\section{Power law for combined ionization and pairing enhancement}

A doped layer and an undoped region of the same crystal exchange a mobile metal impurity until equilibrium is reached. The layer holds more metal per volume for two reasons: its Fermi level favours the charged form of the metal, and its dopant ions bind that charged form in pairs. This appendix derives the segregation coefficient $k$, defined as the total metal concentration in the layer divided by that in the undoped region, and its dependence on the dopant concentration $N$.

\subsection{Premises and conventions}

\begin{enumerate}
\item The metal occupies interstitial sites of density $N_s$. It is either neutral, M$^0$, or carries the charge $\sigma m e$, with $m\ge 1$ an integer, $\sigma=\pm1$ and $e>0$. The charged form is written M$^{(m)}$.
\item The dopants are immobile, fully ionized and of charge $-\sigma e$. Thus $\sigma=+1$ describes a positive metal ion in an acceptor-doped layer, and $\sigma=-1$ a negative one in a donor-doped layer.
\item One metal ion can bind to one dopant ion, on any of $Z$ equivalent neighbouring sites, with binding energy $E_b>0$. The pair has charge $\sigma(m-1)e$ and the same internal degeneracy as the free metal ion. Other charge states, larger complexes and precipitates are left out.
\item The metal is a trace impurity. Its site occupancy is much less than 1, the pairs use up a small part of the dopants, and the charge on metal and pairs is small compared with $eN$ in the layer and with $en_i$ in the undoped region, where $n_i$ is the intrinsic carrier density.
\item The carriers are nondegenerate, the layer is neutral, and $ZN\ll N_s$.
\item The temperature $T$ is uniform. The formation energies measured below, $E_b$ and $n_i$ are the same in both regions.
\end{enumerate}

Concentrations are numbers per volume and are denoted by square brackets. The majority-carrier density in the layer is $c$: holes for $\sigma=+1$, electrons for $\sigma=-1$. With $E_F$ the Fermi level and $E_i$ the local intrinsic level, nondegenerate statistics give
\begin{equation}
c=n_i\exp\!\left[-\frac{\sigma(E_F-E_i)}{k_BT}\right].
\label{eq:carrier}
\end{equation}

\subsection{Ionization at fixed neutral concentration}

Let $\mu$ be the chemical potential of the neutral metal atom, and let $g_0$ and $\varepsilon_0$ be the degeneracy and formation energy of M$^0$. Relative to an empty site, a site holding M$^0$ has the statistical weight
\begin{equation}
w_0=g_0\exp\!\left(\frac{\mu-\varepsilon_0}{k_BT}\right).
\label{eq:w0}
\end{equation}
Forming M$^{(m)}$ from a neutral atom transfers $\sigma m$ electrons to the electron reservoir at $E_F$, a negative number meaning that electrons are taken from it. Let $\varepsilon_m$ be the formation energy when these electrons are exchanged at $E_i$ instead. The exchange at $E_F$ then adds $\sigma m(E_F-E_i)$, so that with degeneracy $g_m$
\begin{equation}
w_m=g_m\exp\!\left[\frac{\mu-\varepsilon_m-\sigma m(E_F-E_i)}{k_BT}\right]
=g_m\exp\!\left(\frac{\mu-\varepsilon_m}{k_BT}\right)\left(\frac{c}{n_i}\right)^{m},
\label{eq:wm}
\end{equation}
where the second form uses Eq.~\eqref{eq:carrier}.

The energy $\varepsilon_m$ does not depend on the local electrostatic potential $\phi$. The potential changes the energy of the ion by $\sigma m e\phi$ and that of the $\sigma m$ electrons at $E_i$ by $-\sigma m e\phi$, and the two changes cancel.

At low occupancy, and with $ZN\ll N_s$, the concentrations of unpaired metal are $[\mathrm{M}^0]=N_sw_0$ and $[\mathrm{M}^{(m)}]=N_sw_m$. Their ratio is
\begin{equation}
\frac{[\mathrm{M}^{(m)}]}{[\mathrm{M}^0]}=a\left(\frac{c}{n_i}\right)^{m},
\qquad
a=\frac{g_m}{g_0}\exp\!\left(\frac{\varepsilon_0-\varepsilon_m}{k_BT}\right).
\label{eq:ion}
\end{equation}
The constant $a$ is the ratio of charged to neutral metal in undoped material, where $c=n_i$.

Equilibrium makes $\mu$ uniform. Since $\varepsilon_0$ is the same in both regions, Eq.~\eqref{eq:w0} shows that $[\mathrm{M}^0]$ is uniform as well. The neutral concentration is therefore the common reference for the two regions.

\subsection{Pairing}

A dopant ion either has no bound metal, with weight 1, or has a metal ion on one of its $Z$ neighbouring sites, with weight $w_m\exp(E_b/k_BT)$ for each site. The sum of the weights is
\begin{equation}
\Xi=1+Zw_m\exp\!\left(\frac{E_b}{k_BT}\right).
\end{equation}
The probability that the dopant is paired is the second term divided by $\Xi$. With $w_m=[\mathrm{M}^{(m)}]/N_s$, the pair concentration $P$ becomes
\begin{equation}
P=N\,\frac{K[\mathrm{M}^{(m)}]}{1+K[\mathrm{M}^{(m)}]},
\qquad
K=\frac{Z}{N_s}\exp\!\left(\frac{E_b}{k_BT}\right).
\label{eq:pairfull}
\end{equation}
The trace premise $P\ll N$ is equivalent to $K[\mathrm{M}^{(m)}]\ll1$. The denominator then tends to 1, and Eq.~\eqref{eq:ion} gives
\begin{equation}
P=KN[\mathrm{M}^{(m)}]=aKN\left(\frac{c}{n_i}\right)^{m}[\mathrm{M}^0].
\label{eq:pair}
\end{equation}
At fixed neutral-metal concentration the pair concentration thus scales as $N(c/n_i)^m$. One power of $N$ comes from the number of binding partners, and the $m$ powers of $c$ come from the charge of the metal ion.

\subsection{Segregation coefficient}

The total metal concentration in the layer is $[\mathrm{M}^0]+[\mathrm{M}^{(m)}]+P$. In the undoped region $N=0$ and $c=n_i$, so the total there is $(1+a)[\mathrm{M}^0]$. Division cancels the common neutral concentration:
\begin{equation}
k=\frac{1+a\,(c/n_i)^m\,(1+KN)}{1+a}.
\label{eq:k}
\end{equation}

The carrier density follows from neutrality. The minority-carrier density is $n_i^2/c$, and the charge of the trace metal is dropped, so
\begin{equation}
c-\frac{n_i^2}{c}=N,
\qquad
c=\frac N2+\sqrt{\frac{N^2}{4}+n_i^2}.
\label{eq:neutral}
\end{equation}
The positive root is taken because $c>0$. Equations \eqref{eq:k} and \eqref{eq:neutral} give $k$ as an explicit function of $N$.

\subsection{The power law and its conditions}

Define the limiting expression
\begin{equation}
k_\infty=\frac{aK}{(1+a)\,n_i^{m}}\,N^{m+1}.
\label{eq:law}
\end{equation}
Dividing Eq.~\eqref{eq:k} by Eq.~\eqref{eq:law} gives
\begin{equation}
\frac{k}{k_\infty}=\left(\frac cN\right)^{m}\left(1+\frac1{KN}\right)+\frac{1}{aKN\,(N/n_i)^m}.
\label{eq:ratio}
\end{equation}
The right side tends to 1 when three conditions hold together:
\begin{enumerate}
\item $N\gg n_i$. Equation~\eqref{eq:neutral} gives $c>N$ and hence $1<c/N=1+n_i^2/(cN)<1+(n_i/N)^2$, so $c/N\to1$.
\item $KN\gg1$. By Eq.~\eqref{eq:pair}, paired metal then outweighs unpaired ions.
\item $aKN(N/n_i)^m\gg1$. Paired metal then outweighs neutral metal.
\end{enumerate}
Under these conditions
\begin{equation}
k\simeq k_\infty\propto N^{m+1}.
\end{equation}
The premises also bound $N$ from above: $N\ll N_s/Z$, and $N\ll N_b$, where $N_b$ is the effective density of states of the majority-carrier band.

The second condition is separate from the first. If $N\gg n_i$ and $a(N/n_i)^m\gg1$ but $KN\ll1$, Eq.~\eqref{eq:k} gives
\begin{equation}
k\simeq\frac{a}{1+a}\left(\frac{N}{n_i}\right)^{m}.
\end{equation}
Ionization alone then sets the exponent $m$. The extra power of $N$ enters as $N$ passes $1/K$, the concentration at which paired metal and unpaired ions are equal in number.

\subsection{Local exponent}

At finite $N$ the exponent is $s=d\ln k/d\ln N$. Differentiating the first form of Eq.~\eqref{eq:neutral} gives $(1+n_i^2/c^2)\,dc/dN=1$, and therefore
\begin{equation}
r\equiv\frac{d\ln c}{d\ln N}=\frac{N}{c+n_i^2/c}=\frac{N}{\sqrt{N^2+4n_i^2}}.
\end{equation}
The last step uses $(c+n_i^2/c)^2=(c-n_i^2/c)^2+4n_i^2$.

Let $f_m$ and $f_P$ be the fractions of the layer's metal present as unpaired ions and as pairs:
\begin{equation}
f_m=\frac{a(c/n_i)^m}{1+a(c/n_i)^m(1+KN)},\qquad f_P=KN f_m.
\end{equation}
In the numerator of Eq.~\eqref{eq:k} the neutral term has logarithmic slope 0, the ion term $mr$ and the pair term $mr+1$. Weighting each slope by its fraction yields
\begin{equation}
s=mr\,(f_m+f_P)+f_P.
\label{eq:s}
\end{equation}
For finite $N$ each of $r$, $f_m+f_P$ and $f_P$ is less than 1, so $s<m+1$. In this model the exponent $m+1$ is approached from below.

\subsection{Illustration: iron and boron in p$^+$ silicon}

Singly positive interstitial iron with boron acceptors corresponds to $\sigma=+1$, $m=1$ and $c=p$, the hole density. The pair is then neutral. The temperature is 500 $^\circ$C, so that $k_BT$ is 66.6 meV, and the boron concentration $N$ is 10¹⁹ cm$^{-3}$. The remaining parameters are assumed, and the results are those of the model:

\begin{itemize}
\item assumed intrinsic density $n_i$: 10¹⁷ cm$^{-3}$;
\item assumed effective density of states of the valence band $N_b$: 10²⁰ cm$^{-3}$;
\item assumed interstitial site density $N_s$: 5 × 10²² cm$^{-3}$, with an assumed $Z$ of 4;
\item assumed binding energy $E_b$: 0.6 eV;
\item assumed charged-to-neutral ratio in undoped material $a$: 0.1.
\end{itemize}

The upper bounds on $N$ are expressed by the ratios $N/N_b$, which is 0.10, and $ZN/N_s$, which is 8.0 × 10⁻⁴. Equation~\eqref{eq:neutral} gives $p/n_i$ as 100.0. Equation~\eqref{eq:pairfull} gives $K$ as 6.52 × 10⁻¹⁹ cm$^3$, hence $KN$ as 6.52.

With these values Eq.~\eqref{eq:k} yields a segregation coefficient $k$ of 69.3. Setting $K=0$ leaves 10.0, the part due to ionization alone. Of the iron in the layer, a fraction $f_P$ of 0.856 is paired and a fraction $f_m$ of 0.131 is present as unpaired ions.

The limiting law, Eq.~\eqref{eq:law}, gives $k_\infty$ as 59.3, so $k/k_\infty$ is 1.17. The local exponent from Eq.~\eqref{eq:s} is 1.84. It lies between the value 1 for ionization alone and the value 2 of the combined power law.

At what boron concentration does pairing begin to matter, and how closely does $k$ then follow the limiting law? The figure shows $k$ from Eq.~\eqref{eq:k}, its value for $K=0$ and $k_\infty$ as functions of $N$, with the temperature held at 500 $^\circ$C, $n_i$ at 10¹⁷ cm$^{-3}$, $a$ at 0.1 and $K$ at 6.52 × 10⁻¹⁹ cm$^3$. The full curve pulls away from that for ionization alone around $N=1/K$, which is 1.53 × 10¹⁸ cm$^{-3}$, and then approaches the limiting law from above, still exceeding it by a factor of 1.17 at the right edge.

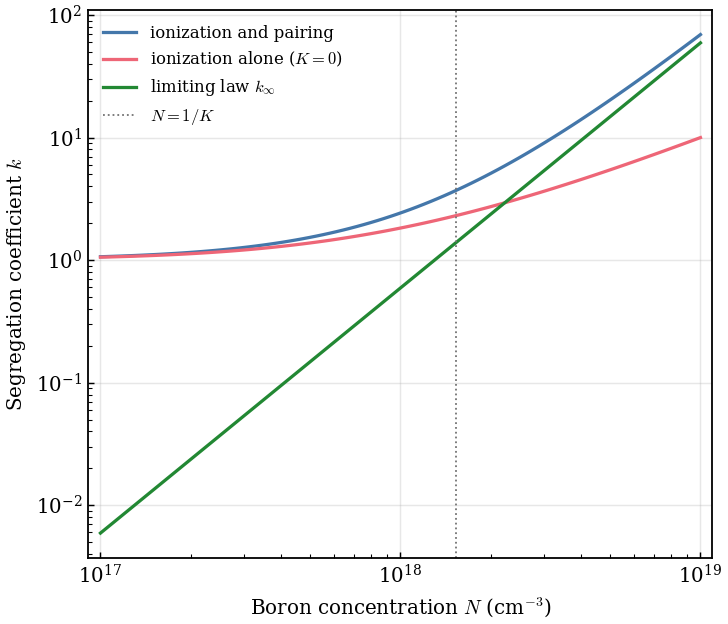

